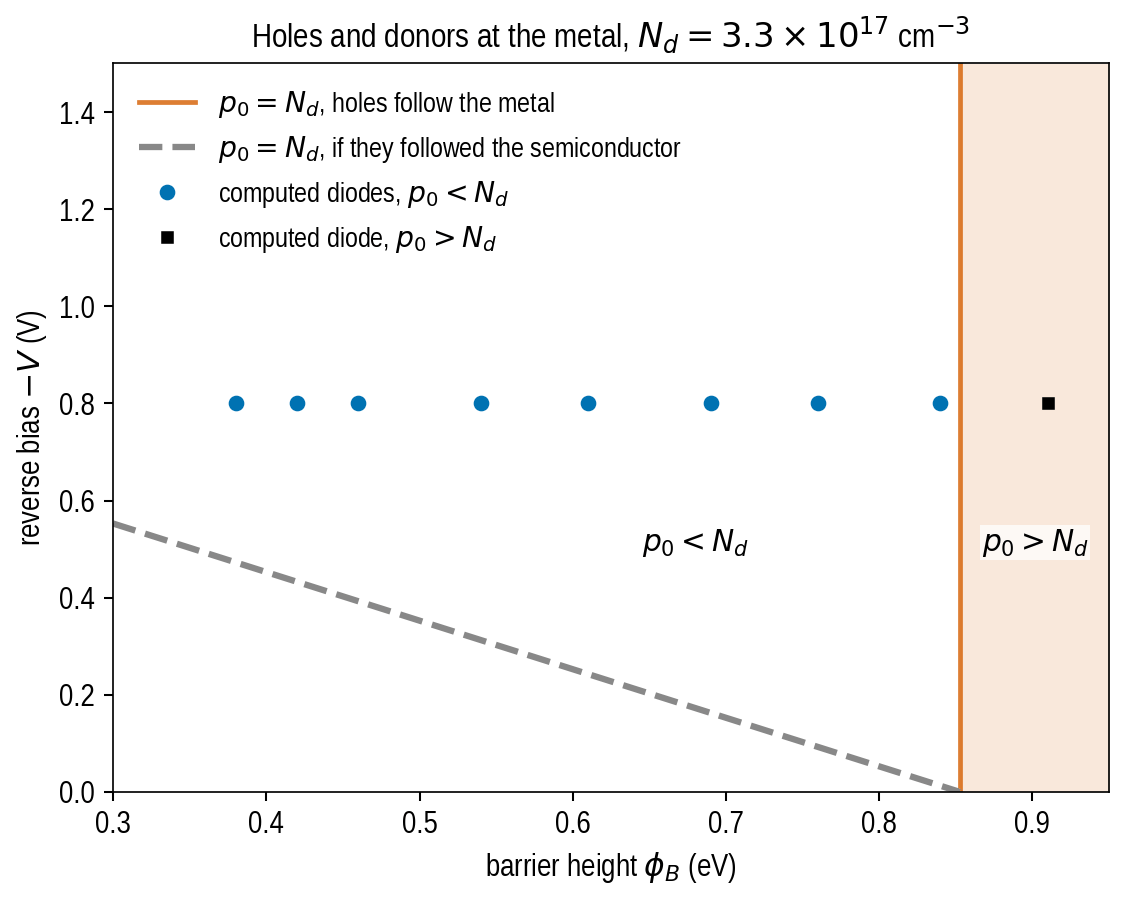

**Figure 1.** Conditions under which holes at the metal contact of an n-type Schottky diode are as numerous as the donors, calculated at 300 K for a model semiconductor with made-up band values (gap 0.961 eV). Here $p_0$ is the hole density at the metal, $N_d$ the uniform donor density, $\phi_B$ the barrier height for electrons and $-V$ the reverse bias. Orange line: $p_0 = N_d$ with the holes at the contact in equilibrium with the metal, as assumed in the model; shading marks $p_0 > N_d$. Grey dashed line: the same condition if the holes were instead in equilibrium with the interior of the semiconductor. Symbols: diodes calculated at one common bias.

A common expectation, carried over from the metal–oxide–semiconductor capacitor, is that a sufficiently negative metal will fill the surface of an n-type semiconductor with holes. The grey dashed line in Figure 1 expresses this expectation for the Schottky diode. It falls by 1 V for each 1 eV of barrier, because bias and barrier height would then be interchangeable: what the barrier lacked, the voltage could supply. All the calculated diodes lie above this line, so every one of them should have more holes than donors at the metal. In the model, only the diode marked by the black square does. The orange boundary that separates it from the others is vertical, and no reverse bias carries a diode across a vertical line.

The reason lies in which Fermi level, the energy that governs the filling of electron states, the holes obey. An oxide keeps a capacitor's holes apart from the metal. In a Schottky diode the two touch, and the model takes the exchange of carriers to be fast enough for holes at the contact to follow the metal's Fermi level. Reverse bias raises that level relative to the semiconductor's interior, but the band edges at the contact rise with it by the same amount. The valence-band edge therefore stays $E_g-\phi_B$ below the metal's Fermi level, where $E_g$ is the gap, and

$$p_0 = N_v\,e^{-(E_g-\phi_B)/k_BT},$$

with $N_v = 2.18\times10^{19}\ \text{cm}^{-3}$ the effective density of states of the valence band and $k_BT = 0.0259$ eV the thermal energy. The voltage does not appear. The position of the orange line can be checked directly: subtracting its reading on the horizontal axis from the gap and dividing by $k_BT$ gives a little over 4, in agreement with $\ln(N_v/N_d) = \ln 66 \approx 4.2$.

Horizontal distance from the orange line thus measures the hole density on a logarithmic scale. The second circle from the left lies about 0.43 eV short of it, which leaves fewer than one hole per ten million donors. Between the last circle and the square, the barrier grows by only 0.07 eV, yet $p_0$ increases by a factor of $e^{0.07/0.0259}\approx 15$, enough to take it from below the donor density to well above. Following the square straight down to zero bias never leaves the shaded region: its surplus of holes comes from the high barrier and was present before any voltage was applied. What reverse bias does change is the depth of the layer emptied of electrons. For a barrier of 0.42 eV, going from zero to 1 V of reverse bias roughly doubles both this depth and the electric field at the metal, while the hole density there stays the same.

Run time: the run behind this took 0.15 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
